\section*{Height of the peak and step in the Kohn--Sham potential of a (1,1) double dot}

\textbf{Question.} I have two unequal quantum dots in a wire with one electron in each, the (1,1) charge state, in a spin singlet. I describe the pair by a Heitler--London state built from the orbitals $a$ and $b$ of the isolated dots. When I invert the density to get the Kohn--Sham potential, I find a bump in the barrier and a step between the dots. How high are they, which dot is raised, and is the top of the bump also the top of the whole potential?

\bigskip

\textbf{Answer.} Let $I_A>I_B$ be the energies needed to remove the electron from each isolated dot. For vanishing overlap the kinetic bump has height $(\sqrt{I_A}+\sqrt{I_B})^2/4$ and sits where $a=b$. The step has height $I_A-I_B$ and raises dot $A$, the more tightly binding one. The top of the whole potential is a different point: it lies nearer to $A$, at height $I_A$. Here is the derivation.

\subsection*{Premises}

The electrons move along $x$ with effective mass $m$, without a magnetic field. Dot $A$ lies to the left of dot $B$. Their potentials $v_A$ and $v_B$ vanish outside the respective dot, so the barrier is flat and defines zero energy. The orbitals are real, positive, normalised ground states:
\begin{equation}
-\frac{\hbar^2}{2m}a''+v_Aa=-I_Aa,\qquad
-\frac{\hbar^2}{2m}b''+v_Bb=-I_Bb .
\end{equation}
With the overlap $S=\int ab\,dx$, where $0<S<1$, the spatial part of the singlet is
\begin{equation}
\Psi(x_1,x_2)=\frac{a(x_1)b(x_2)+b(x_1)a(x_2)}{\sqrt{2(1+S^2)}} .
\end{equation}
The Kohn--Sham potential $v_s$ is the local potential whose two-electron noninteracting ground state has the density of $\Psi$. Its constant is fixed by $v_s\to0$ far from the dots.

\subsection*{Step 1: invert the density}

Integrating $2\Psi^2$ over $x_2$ gives
\begin{equation}
n=\frac{q}{1+S^2},\qquad q=a^2+b^2+2Sab .
\end{equation}
In the noninteracting singlet both electrons occupy one orbital $\varphi$, so $n=2\varphi^2$ and $\varphi=\sqrt{n/2}$. This function is positive. It therefore cannot be orthogonal to the positive ground state of its own Schr\"odinger equation, and so it is that ground state. Solving the equation for the potential gives
\begin{equation}
v_s=\varepsilon+\frac{\hbar^2}{2m}\frac{\varphi''}{\varphi}
=\varepsilon+\frac{\hbar^2}{2m}\frac{(\sqrt q)''}{\sqrt q},
\end{equation}
because the constant factor between $\varphi$ and $\sqrt q$ cancels.

\subsection*{Step 2: separate the kinetic term}

For any positive $q$,
\begin{equation}
\frac{(\sqrt q)''}{\sqrt q}=\frac{q''}{2q}-\frac{(q')^2}{4q^2}.
\end{equation}
The derivatives of $q$ are
\begin{align}
\tfrac12q'&=(a+Sb)a'+(b+Sa)b',\\
\tfrac12q''&=(a+Sb)a''+(b+Sa)b''+a'^2+b'^2+2Sa'b'.
\end{align}
The terms with first derivatives combine into
\begin{equation}
\frac{q\,(a'^2+b'^2+2Sa'b')-\left[(a+Sb)a'+(b+Sa)b'\right]^2}{q^2}.
\end{equation}
In the numerator, $a'^2$ has the coefficient $q-(a+Sb)^2=(1-S^2)b^2$. Likewise $b'^2$ has $(1-S^2)a^2$, and $a'b'$ has $2Sq-2(a+Sb)(b+Sa)=-2(1-S^2)ab$. The numerator is thus $(1-S^2)(ab'-ba')^2$.

The orbital equations give $\hbar^2a''/2m=(v_A+I_A)a$ and $\hbar^2b''/2m=(v_B+I_B)b$. Hence
\begin{equation}
v_s=\varepsilon+\frac{(v_A+I_A)\,a(a+Sb)+(v_B+I_B)\,b(b+Sa)}{q}+v_{\rm kin},
\end{equation}
\begin{equation}
v_{\rm kin}=\frac{\hbar^2}{2m}\,(1-S^2)\,\frac{(ab'-ba')^2}{q^2}.
\end{equation}
For $S\to0$ and in units with $\hbar=m=1$, this is $v_{\rm kin}=(ab'-ba')^2/(2n^2)$ with $n=a^2+b^2$.

\subsection*{Step 3: fix the constant}

Outside the dots the orbitals decay with the constants
\begin{equation}
\kappa_A=\frac{\sqrt{2mI_A}}{\hbar},\qquad \kappa_B=\frac{\sqrt{2mI_B}}{\hbar}.
\end{equation}
Since $\kappa_A>\kappa_B$, the ratio $a/b$ and its derivative tend to zero at both ends of the wire. There $v_{\rm kin}\to0$ and $v_s\to\varepsilon+I_B$, so $\varepsilon=-I_B$.

\subsection*{Step 4: the step}

Because $a(a+Sb)+b(b+Sa)=q$, wherever $v_A=v_B=0$ we have
\begin{equation}
v_s=(I_A-I_B)\,\frac{a(a+Sb)}{q}+v_{\rm kin}.
\end{equation}
Now let the distance $d$ between the dots grow, so that $S\to0$. At a fixed distance from $A$, both $b/a$ and $(b/a)'$ vanish as $e^{-\kappa_Bd}$. At a fixed distance from $B$, both $a/b$ and $(a/b)'$ vanish as $e^{-\kappa_Ad}$. The full expression of Step 2 then gives
\begin{equation}
v_s\to v_A+I_A-I_B\ \text{ around }A,\qquad v_s\to v_B\ \text{ around }B.
\end{equation}
The step raises $A$. It moves the level of that dot from $-I_A$ to $-I_B$, level with the other dot.

\subsection*{Step 5: the kinetic peak}

In the barrier $a\propto e^{-\kappa_Ax}$ and $b\propto e^{\kappa_Bx}$. Let $x_0$ be the point where $a=b$, taken to lie in the barrier, and put $y=(\kappa_A+\kappa_B)(x-x_0)$. Then $b/a=e^{y}$ and $ab'-ba'=(\kappa_A+\kappa_B)ab$. With $\hbar^2(\kappa_A+\kappa_B)^2/2m=(\sqrt{I_A}+\sqrt{I_B})^2$,
\begin{equation}
v_{\rm kin}=\left(\sqrt{I_A}+\sqrt{I_B}\right)^2\frac{1-S^2}{4(\cosh y+S)^2}.
\end{equation}
The denominator is smallest at $y=0$, so the peak is at $a=b$ and has the height
\begin{equation}
v_{\rm kin}(x_0)=\frac{\left(\sqrt{I_A}+\sqrt{I_B}\right)^2}{4}\,\frac{1-S}{1+S}
\;\xrightarrow{S\to0}\;\frac{\left(\sqrt{I_A}+\sqrt{I_B}\right)^2}{4}.
\end{equation}

\subsection*{Step 6: the top of the whole potential}

At $x_0$ the step term has the value $(I_A-I_B)/2$ and is still rising towards $A$, so the maximum of the sum is displaced. For $S\to0$ put $f=a^2/(a^2+b^2)=1/(1+e^{2y})$. Then
\begin{equation}
v_s=(I_A-I_B)f+\left(\sqrt{I_A}+\sqrt{I_B}\right)^2f(1-f).
\end{equation}
This is a downward parabola in $f$. Setting its derivative to zero gives
\begin{equation}
f_*=\frac{\sqrt{I_A}}{\sqrt{I_A}+\sqrt{I_B}},\qquad
y_*=\frac14\ln\frac{I_B}{I_A}<0,\qquad v_s(y_*)=I_A,
\end{equation}
provided that this point also lies in the barrier. The top is therefore $I_A$ above the barrier level on the side of $B$, and $I_B$ above the raised level on the side of $A$.

\subsection*{Step 7: where the raised region ends}

To the left of $A$ both orbitals decay outwards, $b$ more slowly, so they cross again at a point $x_1$. There $ab'-ba'=-(\kappa_A-\kappa_B)ab$, and the argument of Step 5 gives a kinetic peak of height $\frac14(\sqrt{I_A}-\sqrt{I_B})^2(1-S)/(1+S)$. For $S\to0$ the potential in this region is
\begin{equation}
v_s=(I_A-I_B)f+\left(\sqrt{I_A}-\sqrt{I_B}\right)^2f(1-f).
\end{equation}
For $0<f<1$ its derivative with respect to $f$ exceeds $(I_A-I_B)-(\sqrt{I_A}-\sqrt{I_B})^2=2\sqrt{I_B}(\sqrt{I_A}-\sqrt{I_B})>0$. The outer step thus falls to zero without a maximum of its own.

\subsection*{Numbers for a model double dot}

Take an assumed effective mass of 0.067 free-electron masses, assumed removal energies $I_A=20$ meV and $I_B=10$ meV, and an assumed spacing $d=60$ nm. Model each dot as an attractive delta well, $A$ at $x=0$ and $B$ at $x=d$, with strengths $\hbar^2\kappa_A/m$ and $\hbar^2\kappa_B/m$. The orbitals are then
\begin{equation}
a=\sqrt{\kappa_A}\,e^{-\kappa_A|x|},\qquad b=\sqrt{\kappa_B}\,e^{-\kappa_B|x-d|},
\end{equation}
and integration over the three regions gives
\begin{equation}
S=\sqrt{\kappa_A\kappa_B}\left[\frac{e^{-\kappa_Bd}+e^{-\kappa_Ad}}{\kappa_A+\kappa_B}
+\frac{e^{-\kappa_Bd}-e^{-\kappa_Ad}}{\kappa_A-\kappa_B}\right].
\end{equation}
The decay lengths $1/\kappa_A$ and $1/\kappa_B$ are 5.33 nm and 7.54 nm, and $S=0.00115$. Equating $a$ and $b$ in the barrier gives
\begin{equation}
x_0=\frac{\kappa_Bd+\frac12\ln(\kappa_A/\kappa_B)}{\kappa_A+\kappa_B},
\end{equation}
which is 25.4 nm from $A$. The results for this model are:
\begin{itemize}
\item The kinetic peak is 14.57 meV high for $S\to0$, and 14.54 meV with the overlap included.
\item The step raises dot $A$ by 10 meV.
\item At $x_0$ the whole potential is 19.54 meV. Its maximum, with the overlap included, is 19.97 meV at 24.9 nm from $A$; the limit $S\to0$ gives $I_A=20$ meV.
\item The outer crossing $x_1$ lies 148 nm to the left of $A$.

The whole potential has its top slightly to the left of $x_0$, where the kinetic term peaks, because the step term rises towards $A$. The curves show $v_s$ and its two terms in the barrier between the model dots, with the overlap included, for $I_A=20$ meV, $I_B=10$ meV, $d=60$ nm and an effective mass of 0.067 free-electron masses.

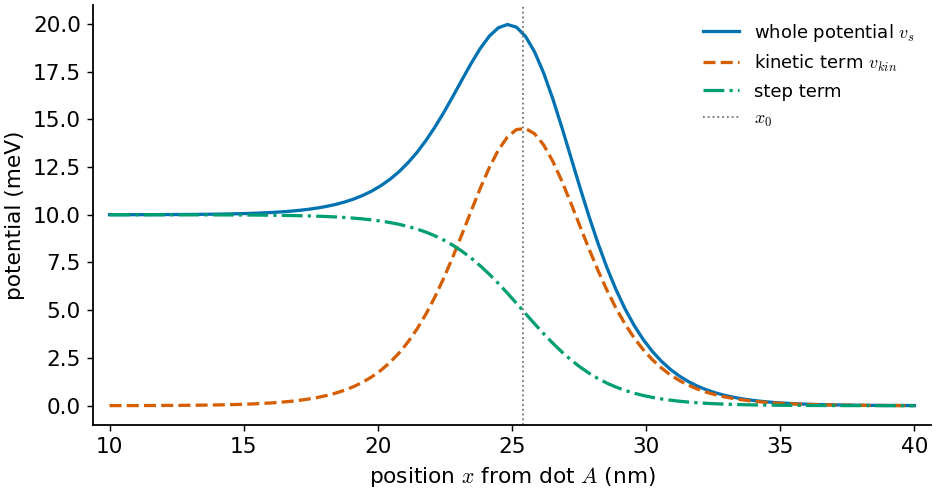

\end{itemize}